THE TUNNELLING-DISTANCE SWING OF A p-TYPE SCHOTTKY-BARRIER FET: LIMITS AND SCALING

Result to be established. Let a film transistor have screening length λ = √(ε_ch t_ch t_ox/ε_ox), and let its source barrier be transparent wherever it is thinner than a distance d_t. For Boltzmann carriers the swing is then

S = ln(10) (kT/q)  below flat band,
S = ln(10) (kT/q) / [1 − exp(−d_t/λ)]  beyond flat band.

This guide derives both lines, finds their limits in each parameter, and locates the crossovers. At each "Predict", cover the lines below it and commit to an answer.

1. THE MODEL AND ITS CONVENTIONS

The device is a model p-type SOI transistor with a PtSi source. Energies E are hole energies measured from the source Fermi level, so a larger E is harder for a hole to reach. The source barrier for holes is Φ_B. The gate drive past flat band is U = V_FB − V_G, positive when the gate turns the p-type device on. The swing is S = dU/d(log₁₀ I), a positive number.

The premises are:
• The film potential is uniform across the film thickness t_ch, and the film holds no fixed or mobile charge.
• Flux enters the film through the gate oxide of thickness t_ox and not through the buried oxide.
• The band edge at the source stays at Φ_B, without image lowering.
• The drain is so far away that it disturbs neither the source barrier nor the flat part of the channel, and no hole tunnels through that flat part.
• The drain bias is large enough for holes returning from the drain to be dropped.
• A barrier of width up to d_t transmits fully and a wider one not at all. The length d_t does not depend on energy, gate voltage or temperature.

2. FROM GAUSS'S LAW TO λ

Take a slice of film of length dx. Its lateral faces and its top face carry a total flux of zero. With φ the film potential and φ_G the value it takes far from the source,

ε_ch t_ch φ″ = (ε_ox/t_ox)(φ − φ_G).

Hole energy is qφ plus a constant, so E obeys the same equation. Far from the source the edge is E_ch = Φ_B − qU. At the source it is Φ_B. The decaying solution is

E(x) = E_ch + qU exp(−x/λ),  λ = √(ε_ch t_ch t_ox/ε_ox).

Predict: for U > 0, at which point of this profile should you read off the barrier that a hole has to overcome?

Answer: at x = d_t. A hole of energy E between E_ch and Φ_B meets a barrier of width x(E) = λ ln[qU/(E − E_ch)]. This width shrinks as E rises. It is at most d_t when E is at least E(d_t). The effective barrier is therefore

Φ_eff = E(d_t) = Φ_B − qU [1 − exp(−d_t/λ)]  for U > 0.

Define a = d_t/λ and the coupling c = 1 − exp(−a). Each unit of band shift lowers the effective barrier by c.

For U < 0 the profile rises from Φ_B to E_ch. A hole must clear the channel itself, so Φ_eff = Φ_B − qU and the coupling is 1. The two expressions agree at U = 0, where the slope changes from 1 to c.

3. FROM THE BARRIER TO THE SWING

Consider one parabolic hole subband in a wide film, with conserved transverse wavevector k_y and effective mass m. The barrier acts on the longitudinal energy, while the source occupation depends on the total energy. Integrating the Fermi function over longitudinal energies above Φ_eff gives kT ln(1 + exp(−φ − s²)), with φ = Φ_eff/kT (from here on φ has this meaning) and s² = ħ²k_y²/(2mkT). The sum over k_y then gives

I ∝ T^(3/2) J(φ),  J(φ) = ∫₀^∞ ln(1 + exp(−φ − s²)) ds.

The prefactor does not depend on the gate. Let

K(φ) = −dJ/dφ = ∫₀^∞ ds/(1 + exp(φ + s²)),  ρ(φ) = J/K.

Since dφ/dU = −qc/kT beyond flat band,

S = S₀ ρ(φ)/c,  S₀ = ln(10) kT/q.

Below flat band, replace c by 1.

For φ ≫ 1 both integrands reduce to exp(−φ − s²), so ρ → 1. This is the Boltzmann limit, and it yields the two lines at the head of the guide.

Predict: can the Fermi correction ρ push S below S₀?

Answer: no. For z > 0, ln(1 + z) > z/(1 + z). With z = exp(−φ − s²), the left side is the integrand of J and the right side that of K. Hence ρ > 1. Because c < 1 as well, S exceeds S₀ for every finite positive d_t and λ in this model.

4. DIMENSIONAL ANALYSIS

The swing can depend on kT/q, Φ_B/q, U, t_ch, t_ox, d_t and ε_ch/ε_ox. The mass and ħ cancelled with the current prefactor. Including S there are eight quantities, built from two independent dimensions, voltage and length. That leaves six dimensionless groups:

qS/kT, Φ_B/kT, qU/kT, t_ox/t_ch, d_t/t_ch, ε_ch/ε_ox.

The physics reduces this list. Electrostatics merges the last three into a = d_t/λ. The Boltzmann limit removes Φ_B/kT and qU/kT except for the sign of U. What remains beyond flat band is one curve:

S/S₀ = M(a) = 1/(1 − exp(−a)).

Scaling t_ch, t_ox and d_t by one common factor leaves a, and so S, unchanged. Scaling t_ch and t_ox alone by a factor b multiplies λ by b and divides a by b.

5. THE TWO LIMITS OF a

Wide barrier, a ≪ 1. Expand the coupling:

c = a(1 − a/2 + a²/6 − …).

Its reciprocal is

M = 1/a + 1/2 + a/12 + …

so that S ≈ S₀ [λ/d_t + 1/2 + d_t/(12λ)]. The gate moves the far band fully but shifts the edge at x = d_t by a fraction of about d_t/λ.

Thin barrier, a ≫ 1. The geometric series gives

M = 1 + exp(−a) + exp(−2a) + …

so that S ≈ S₀ [1 + exp(−d_t/λ)]. The profile at d_t has nearly reached the channel level, and the barrier follows the gate almost one to one.

Predict: you keep two terms from each series, 1/a + 1/2 on one side and 1 + exp(−a) on the other. Do they lie above or below the true curve?

Answer: both lie below. The first falls short by (1/2)[coth(a/2) − 2/a]. This shortfall is zero at a = 0 and increases with a, because sinh y > y for y > 0. The second falls short by exp(−2a)/(1 − exp(−a)), which decreases with a. The larger of the two estimates is therefore the better one, and the changeover lies where they are equal:

1/a + 1/2 = 1 + exp(−a), giving a = 1.29.

There the relative shortfall is exp(−2a), or 7.58 percent. This is the worst case for the combined rule: M decreases with a, so the relative shortfall of the first estimate grows up to this point, and that of the second falls beyond it.

The true curve stays above both two-term estimates, with the wide-barrier form close to it at small a and the thin-barrier form close to it at large a. The plot shows S/S₀ beyond flat band against a = d_t/λ in the Boltzmann limit, with the changeover marked at a = 1.29.

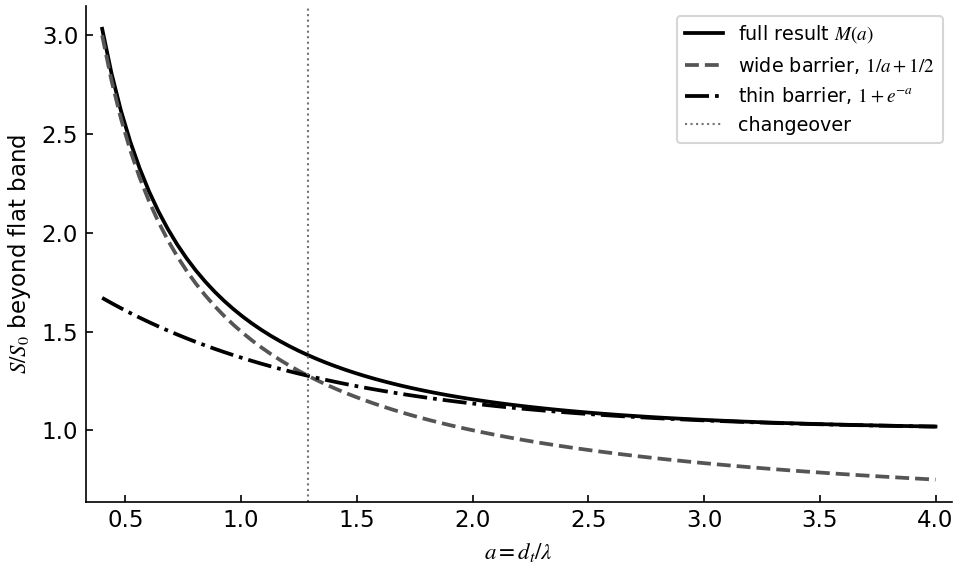

6. WHERE THE CROSSOVER LIES

Two markers answer two different questions.

• Where do the leading asymptotes M = 1/a and M = 1 meet? At a = 1, or λ = d_t. The true value there is M = 1/(1 − 1/e) = 1.58.
• Where is half the gate action lost? At c = 1/2, or a = ln 2 and λ = d_t/ln 2. There M = 2.

A local exponent shows how gradual the change is. Differentiating ln M gives

d ln S/d ln λ = a/(exp(a) − 1) ≡ g(a).

It goes from 1 for a wide barrier to 0 for a thin one. At a = 1 it equals 0.582, and at a = ln 2 it equals ln 2.

7. ONE PARAMETER AT A TIME

Since λ contains a square root, the local exponents of S beyond flat band are:

t_ox: g/2
t_ch: g/2
ε_ch: g/2
ε_ox: −g/2
d_t: −g

Oxide thickness. Let B = d_t √[ε_ox/(ε_ch t_ch)], so a = B/√t_ox. For thick oxide,

S/S₀ ≈ √t_ox/B + 1/2 + B/(12√t_ox).

For thin oxide, S/S₀ ≈ 1 + exp(−B/√t_ox). This correction vanishes faster than any power of t_ox as t_ox → 0.

Film thickness and channel permittivity. They enter λ exactly as t_ox does. The same pair of limits holds with t_ox exchanged for t_ch or ε_ch and B redefined with the remaining quantities.

Oxide permittivity. The order of the limits is reversed. A small ε_ox gives the wide barrier, with S growing as 1/√ε_ox. A large ε_ox gives the thin barrier, with an excess that falls exponentially in √ε_ox.

Tunnelling distance. As d_t → 0, S grows as λ/d_t: the effective barrier stays at Φ_B and the gate loses its hold on the current. As d_t → ∞, S returns to S₀.

Predict: you halve the oxide thickness of a device with a wide barrier. Does S fall by the full factor √2?

Answer: not quite. Since exp(a) − 1 > a, g is below 1 and the local exponent g/2 is below 1/2. The factor stays below √2 at every finite a.

8. TEMPERATURE AND BARRIER HEIGHT

Hold Φ_eff fixed and vary T. The group that matters is φ = Φ_eff/kT.

Low temperature, φ ≫ 1. Put y = exp(−φ) and expand both integrands in y. Gaussian integration gives

J = (√π/2)(y − y²/2^(3/2) + …),  K = (√π/2)(y − y²/2^(1/2) + …).

Their ratio is ρ = 1 + exp(−φ)/(2√2) + …, so

S ≈ (S₀/c)[1 + exp(−Φ_eff/kT)/(2√2)].

The leading behaviour is proportional to T, with an exponentially small correction.

High temperature, φ ≪ 1. Expand ρ about φ = 0:

ρ ≈ r₀ − r₁φ,  r₀ = J(0)/K(0),  r₁ = 1 − J(0)L/K(0)²,

where L = −dK/dφ at φ = 0, that is L = ∫₀^∞ exp(s²)/(1 + exp(s²))² ds. The integrals give r₀ = 1.26 and r₁ = 0.205. Therefore

S ≈ [ln(10)/(qc)] (r₀ kT − r₁ Φ_eff).

Predict: the low-temperature line and this line both rise with T. Where do they cross?

Answer: setting kT = r₀ kT − r₁ Φ_eff gives

kT_x = r₁ Φ_eff/(r₀ − 1) = 0.774 Φ_eff.

The crossover temperature is proportional to the effective barrier.

9. GATE DRIVE: A SWING MEASURED ACROSS FLAT BAND

Suppose the swing is averaged over a window that starts U₁ below flat band and ends U₂ beyond it. In the Boltzmann limit the current changes by (U₁ + cU₂)/S₀ decades. With r = U₂/U₁, the average swing is

S_av = S₀ (1 + r)/(1 + cr).

For a small excursion beyond flat band, S_av/S₀ ≈ 1 + (1 − c)r. For a large one, S_av/S₀ ≈ 1/c − (1 − c)/(c²r).

Predict: at which r do the two sides of flat band contribute equal numbers of decades?

Answer: at r = 1/c. The average swing there is S₀(1 + 1/c)/2, midway between the two local swings.

10. NUMBERS FOR THE MODEL PtSi DEVICE

The temperature is 300 K, the film thickness 10 nm and the oxide thickness 2 nm. The assumed relative permittivities are 12 for the channel and 4 for the oxide. The hole barrier is assumed to be 0.25 eV and the tunnelling distance 4 nm. The swings below are those of this model.

Step 1. Screening length: λ = 7.75 nm.
Step 2. Ratio: a = d_t/λ = 0.516.
Step 3. Coupling: c = 0.403.
Step 4. Thermionic swing below flat band: S₀ = 59.5 mV per decade.
Step 5. Swing beyond flat band: S₀/c = 148 mV per decade.

Predict: which two-term estimate from section 5 should serve here?

Answer: a lies below the changeover at 1.29, so use the wide-barrier form. Its successive sums are:

S₀/a: 115 mV per decade
with + 1/2: 145 mV per decade
with + a/12: 148 mV per decade

Now check the Boltzmann premise at U = 0.1 V. The effective barrier is 0.210 eV, or φ = 8.11. The Fermi correction raises S by the fraction ρ − 1 = 1.1 × 10⁻⁴. The temperature crossover for this barrier is T_x = 1880 K, more than five times the device temperature, so the low-temperature form applies.

The next list gives the value at which each parameter, changed alone, reaches a crossover. The first value is for a = 1 and the second for a = ln 2.

Oxide thickness: 0.533 nm; 1.11 nm
Film thickness: 2.67 nm; 5.55 nm
Oxide relative permittivity: 15; 7.21
Tunnelling distance: 7.75 nm; 5.37 nm

The second column is the design target for S = 2S₀. Reaching it through the oxide alone means thinning the oxide from 2 nm to 1.11 nm.

Halving the oxide thickness instead brings S to 115 mV per decade. The improvement is a factor 1.28, below √2 as section 7 requires.

For the measurement window, let U₁ = 0.05 V. Equal decades on both sides need U₂ = 0.124 V, and the average swing is then 104 mV per decade.

11. TRY IT: TWO POLARITIES IN ONE DEVICE

A reconfigurable FET injects holes or electrons from the same kind of junction. Keep λ common, and let the tunnelling distances be d_p for holes and d_n for electrons. Find the ratio of the two swings beyond their respective flat bands and its limits.

Solution. Reversing the sign of charge and gate drive leaves the derivation unchanged, so in the Boltzmann limit

S_n/S_p = [1 − exp(−d_p/λ)]/[1 − exp(−d_n/λ)].

For λ much larger than both distances, the expansion of section 5 gives

S_n/S_p ≈ (d_p/d_n)[1 + (d_n − d_p)/(2λ)].

For λ much smaller than both,

S_n/S_p ≈ 1 + exp(−d_n/λ) − exp(−d_p/λ).

Tight screening thus makes the two swings equal even when the tunnelling distances differ.

With d_p = 4 nm as before and an assumed d_n = 3 nm, the ratio is 1.26. The leading wide-barrier term gives 1.33, and including its correction gives 1.25. The polarity with the shorter tunnelling distance has the larger swing.